# Payne–Lacey scattering loss: comments in seven problems

**The result.** A slab guide has core index $n_1$ for $|x|<w/2$ and cladding index $n_2<n_1$ outside. It is lossless, non-magnetic and invariant along $y$. The guided TE field is $E_y=\phi(x)e^{i\beta z}$, with time factor $e^{-i\omega t}$, real $\phi$ and $\int\phi^2dx=1$. The overall field amplitude cancels in the loss and is set to one. Write

$$k_0=\omega/c,\qquad k=n_2k_0,\qquad \Delta=n_1^2-n_2^2 .$$

One wall is displaced outward by a random $f(z)$ with $\langle f\rangle=0$ and $\langle f(z)f(z+u)\rangle=R(u)$, where $|R|$ has a finite integral. Its spectrum is $S(q)=\int_{-\infty}^{\infty}R(u)e^{iqu}du$. To lowest order in $f$, and with the scattered field radiating as if into uniform index $n_2$, this wall causes the power loss

$$\alpha_1=\frac{k_0^4\Delta^2\phi_w^2}{4\pi\beta}\int_0^{\pi}S(\beta-k\cos\theta)\,d\theta,\qquad \phi_w=\phi(w/2).$$

Here $\alpha_1$ is the radiated power per unit length divided by the guided power, so radiation from this wall gives $dP/dz=-\alpha_1P$.

## Comment 1: where the wall intensity comes from

**Problem.** Find $\phi_w^2$ for the fundamental mode of the symmetric slab.

**Solution.** Set $h^2=n_1^2k_0^2-\beta^2$ and $\gamma^2=\beta^2-n_2^2k_0^2$, so that $h^2+\gamma^2=k_0^2\Delta$. The even mode is $A\cos hx$ in the core and decays as $e^{-\gamma|x|}$ outside. Continuity of $\phi$ and $\phi'$ gives $\tan(hw/2)=\gamma/h$.

With $u=hw/2$ and $V=\tfrac12k_0w\sqrt\Delta$, the identity $1/\cos^2u=1+\tan^2u=V^2/u^2$ turns this into

$$u=V\cos u,\qquad 0<u<\pi/2 .$$

The difference $u-V\cos u$ rises throughout this interval and changes sign in it, so there is one root.

For the normalisation, the core contributes $A^2\left[\frac w2+\frac{\gamma}{h^2+\gamma^2}\right]$ and the two tails contribute $A^2\frac{h^2}{\gamma(h^2+\gamma^2)}$. The sum is $A^2(w/2+1/\gamma)=1$. Since $\phi_w^2=A^2\cos^2u$ and $\cos^2u=h^2/(h^2+\gamma^2)$,

$$\phi_w^2=\frac{2h^2}{(h^2+\gamma^2)(w+2/\gamma)} .$$

It has the dimension of an inverse length.

## Comment 2: why the rough wall is a sheet of current

**Problem.** Replace the displaced wall by a source on the flat wall, and check the strength of that source with a uniform displacement.

**Solution.** For a field along $y$ that does not depend on $y$, Maxwell's equations reduce to $\nabla^2E+k_0^2(n^2+\delta n^2)E=0$, with no gradient of the index. An outward displacement $f>0$ puts $\delta n^2=+\Delta$ in a strip of width $f$. An inward one puts $\delta n^2=-\Delta$ in a strip of width $|f|$. For any continuously differentiable $g$, both cases give

$$\int\delta n^2\,g\,dx=\Delta f\,g(w/2)+O(f^2).$$

To first order, therefore, $\delta n^2=\Delta f(z)\,\delta(x-w/2)$. Let $E=\phi e^{i\beta z}+E_s$ and drop the product $\delta n^2E_s$, which is of second order:

$$\left(\nabla^2+k_0^2n^2\right)E_s=-k_0^2\Delta\,\phi_w f(z)e^{i\beta z}\,\delta(x-w/2).$$

*The check.* If $f$ is constant, the wall has merely moved and the mode changes its $\beta$. The mode equation $\phi''+k_0^2n^2\phi=\beta^2\phi$ is self-adjoint, so first-order perturbation theory gives

$$\delta(\beta^2)=k_0^2\int\delta n^2\phi^2dx=k_0^2\Delta\,\phi_w^2f .$$

Hence $d(\beta^2)/dw=k_0^2\Delta\,\phi_w^2$ when one wall moves. The same derivative follows from solving $u=V\cos u$ at two neighbouring widths, which tests the source strength and the wall intensity together.

## Comment 3: what a line source radiates

**Problem.** In uniform index $n_2$, let $(\nabla^2+k^2)G=-\delta(x)\delta(z)$ with outgoing waves. Find $|G|^2$ far away, and express the radiated and guided powers in the same units.

**Solution.** The outgoing solution is $G=\frac i4H_0^{(1)}(kr)$. Its prefactor is fixed by the flux through a small circle, $-2\pi r\,\partial_rG\to1$ as $r\to0$. From $|H_0^{(1)}(kr)|^2\to2/(\pi kr)$,

$$|G|^2\to\frac{1}{8\pi kr}\qquad(kr\to\infty).$$

Faraday's law gives $H_x=-\beta E_y/(\omega\mu_0)$ for the guided mode. The time-averaged power per unit length along $y$ is then

$$P=\frac{\beta}{2\omega\mu_0}\int\phi^2dx=\frac{\beta}{2\omega\mu_0}.$$

The same law applied to an outgoing cylindrical wave gives the radial power density $k|E_s|^2/(2\omega\mu_0)$. The factor $1/(2\omega\mu_0)$ cancels in the ratio of the two powers, while $k$ and $\beta$ remain.

## Comment 4: from one rough wall to its average

**Problem.** Let the wall be rough on a window $0<z<\ell$. Average the radiated power, let $\ell\to\infty$, and obtain $\alpha_1$.

**Solution.** The radiation premise replaces $n$ by $n_2$ on the left of the equation for $E_s$. The field is then a sum of line sources,

$$E_s=k_0^2\Delta\,\phi_w\int_0^\ell f(z')e^{i\beta z'}G\,dz' .$$

Measure $\theta$ from $+z$. At fixed $\ell$ and $r\to\infty$, the distance to the source point is $r-z'\cos\theta$ plus a term independent of $z'$, which drops out of the modulus. With $q=\beta-k\cos\theta$,

$$|E_s|^2=\frac{k_0^4\Delta^2\phi_w^2}{8\pi kr}\left|\int_0^\ell f(z')e^{iqz'}dz'\right|^2 .$$

The mean square is a double integral of $R(z'-z'')e^{iq(z'-z'')}$ over a square. Pairs with separation $u$ occupy a length $\ell-|u|$, so

$$\frac1\ell\left\langle\left|\int_0^\ell fe^{iqz'}dz'\right|^2\right\rangle=\int_{-\ell}^{\ell}\left(1-\frac{|u|}{\ell}\right)R(u)e^{iqu}du\;\longrightarrow\;S(q).$$

The integrand is bounded by $|R|$, so dominated convergence justifies the limit, also under the integral over angles.

Multiply $|E_s|^2$ by $k/(2\omega\mu_0)$, integrate over the full circle with arc element $r\,d\theta$, and divide by $\ell P$:

$$\alpha_1=\frac{k_0^4\Delta^2\phi_w^2}{8\pi\beta}\int_0^{2\pi}S(\beta-k\cos\theta)\,d\theta .$$

The angles $\theta$ and $2\pi-\theta$ contribute equally. Folding the circle onto $0<\theta<\pi$ doubles the integral and changes $8\pi$ into $4\pi$, which is the stated result.

*Two walls.* If the displacements of the two walls are uncorrelated, the mean cross term in $|E_s|^2$ vanishes and the losses add. For equal spectra on a symmetric slab, $\alpha=2\alpha_1$.

## Comment 5: why there is no $\sin\theta$ in the integral

**Problem.** Recover $\alpha_1$ by counting plane waves instead of line sources.

**Solution.** Take a sheet source $s\,e^{i\kappa z}\delta(x)$ with $|\kappa|<k$, and let $p=\sqrt{k^2-\kappa^2}$. The outgoing field is

$$E=\frac{is}{2p}e^{ip|x|+i\kappa z},$$

because its slope along $x$ jumps by $-s\,e^{i\kappa z}$ at the sheet. The power density along $x$ is $p|E|^2/(2\omega\mu_0)$ on each side. The two sides together carry $|s|^2/(4\omega\mu_0p)$ per unit area of the sheet.

The rough wall is a random sheet with mean-square strength $k_0^4\Delta^2\phi_w^2\,S(\beta-\kappa)\,d\kappa/(2\pi)$ in the interval $d\kappa$; here $S$ is even because $R$ is. Components with $|\kappa|>k$ are evanescent and carry no power away from the sheet. Dividing by $P$ gives

$$\alpha_1=\frac{k_0^4\Delta^2\phi_w^2}{4\pi\beta}\int_{-k}^{k}\frac{S(\beta-\kappa)}{\sqrt{k^2-\kappa^2}}\,d\kappa .$$

Put $\kappa=k\cos\theta$. The Jacobian $k\sin\theta$ equals $p$ and cancels the denominator, so the measure is plain $d\theta$ and the prefactor agrees with Comment 4.

## Comment 6: the angular integral in closed form

**Problem.** Evaluate $\alpha_1$ for $R(u)=\sigma^2e^{-|u|/L_c}$.

**Solution.** The spectrum is

$$S(q)=\frac{2\sigma^2L_c}{1+q^2L_c^2}.$$

For real $v$, $1/(1+v^2)=\operatorname{Re}\,[1/(1+iv)]$. With $A=1+i\beta L_c$ and $B=ikL_c$, the required integral is therefore

$$J=\int_0^\pi\frac{d\theta}{1+L_c^2(\beta-k\cos\theta)^2}=\operatorname{Re}\int_0^\pi\frac{d\theta}{A-B\cos\theta}=\operatorname{Re}\frac{\pi}{A\sqrt{1-B^2/A^2}} .$$

The last step holds for complex $A$ and $B$ with $|B|<|A|$, by expansion in powers of $B/A$. The condition is met because $k<\beta$.

*The branch.* The square of the denominator is $A^2-B^2=X+iY$, with

$$X=1-\gamma^2L_c^2,\qquad Y=2\beta L_c .$$

If $k$ is raised from zero at fixed $\beta$, $Y$ stays positive, so $A^2-B^2$ never meets the negative real axis. At $k=0$ the denominator is $A$, whose real part is positive. It is therefore the root of $X+iY$ with positive real part throughout. With $\rho=\sqrt{X^2+Y^2}$,

$$J=\pi C,\qquad C=\frac1\rho\sqrt{\frac{\rho+X}{2}},$$

and the loss of one wall is

$$\alpha_1=\frac{k_0^4\Delta^2\phi_w^2\,\sigma^2L_c}{2\beta}\,C .$$

As $L_c\to0$ at fixed $\beta$ and $\gamma$, $X\to1$ and $Y\to0$, so $C\to1$. The factor $C$ thus compares the loss with that of a spectrum which keeps the value $S(0)$ at every angle.

## Comment 7: a silicon wire as an effective-index slab

**Problem.** A silicon wire is 450 nm wide and guides light of vacuum wavelength 1550 nm. Model it as a lateral slab with assumed core index $n_1=$ 2.0 and assumed cladding index $n_2=$ 1.45. Both side walls have independent exponential roughness with assumed $\sigma=$ 2 nm and assumed $L_c=$ 50 nm. Find the loss in dB/cm, and the $\sigma$ that would give 0.5 dB/cm.

**Solution.** *Which polarisation?* The $y$ axis of the slab is the vertical axis of the wire. TE in the lateral slab means an electric field parallel to the side walls, hence vertical in the wire. The index $n_1$ stands for the vertical confinement of that polarisation. Invariance along $y$ means that the wall displacement does not depend on height.

*Mode.* The width gives $V=$ 1.26, and $u=V\cos u$ gives $u=$ 0.839. The further steps of Comment 1 yield:

| Quantity | Value |
|---|---|
| mode index $\beta/k_0$ | 1.78 |
| $\beta$ | 7.20 µm⁻¹ |
| $\gamma$ | 4.16 µm⁻¹ |
| $\phi_w^2$ | 0.958 µm⁻¹ |

*Roughness.* Comment 6 gives $X=$ 0.957, $Y=$ 0.720 and $C=$ 0.867.

*Loss.* One wall contributes $\alpha_1=$ 0.112 cm⁻¹, and the two walls together give $\alpha=$ 0.224 cm⁻¹. From $P(z)=P(0)e^{-\alpha z}$, the loss in decibels per unit length is $10\alpha/\ln10$:

$$\text{loss}=\text{0.974}\ \text{dB/cm}.$$

*Direction.* The integrand $S(\beta-k\cos\theta)$ is largest at $\theta=0$, where its argument is smallest. The half-plane $\theta<\pi/2$ receives 55.6 % of the radiated power.

*Required roughness.* At fixed $L_c$ the loss is proportional to $\sigma^2$. The target of 0.5 dB/cm therefore requires $\sigma=$ 1.43 nm.

The loss for exponential roughness is compared with that for a spectrum which keeps the value $S(0)$ at every angle, as $L_c$ varies with $\sigma=$ 2 nm, $w=$ 450 nm, the wavelength 1550 nm, $n_1=$ 2.0 and $n_2=$ 1.45 held fixed. The two curves merge at short $L_c$. At long $L_c$ the loss for exponential roughness passes through a maximum and falls, while the constant spectrum gives a loss that keeps rising in proportion to $L_c$.

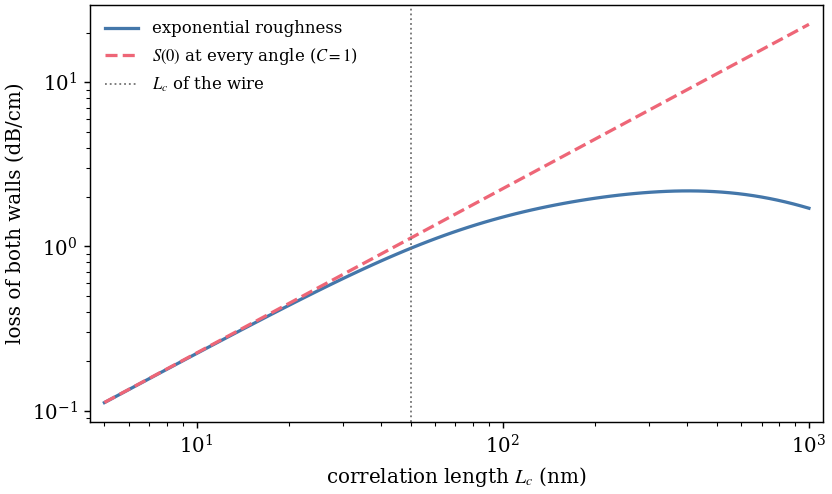

These values belong to the slab model with its assumed indices and roughness. They rest on first order in the wall displacement, uncorrelated walls, and radiation as if into uniform index $n_2$.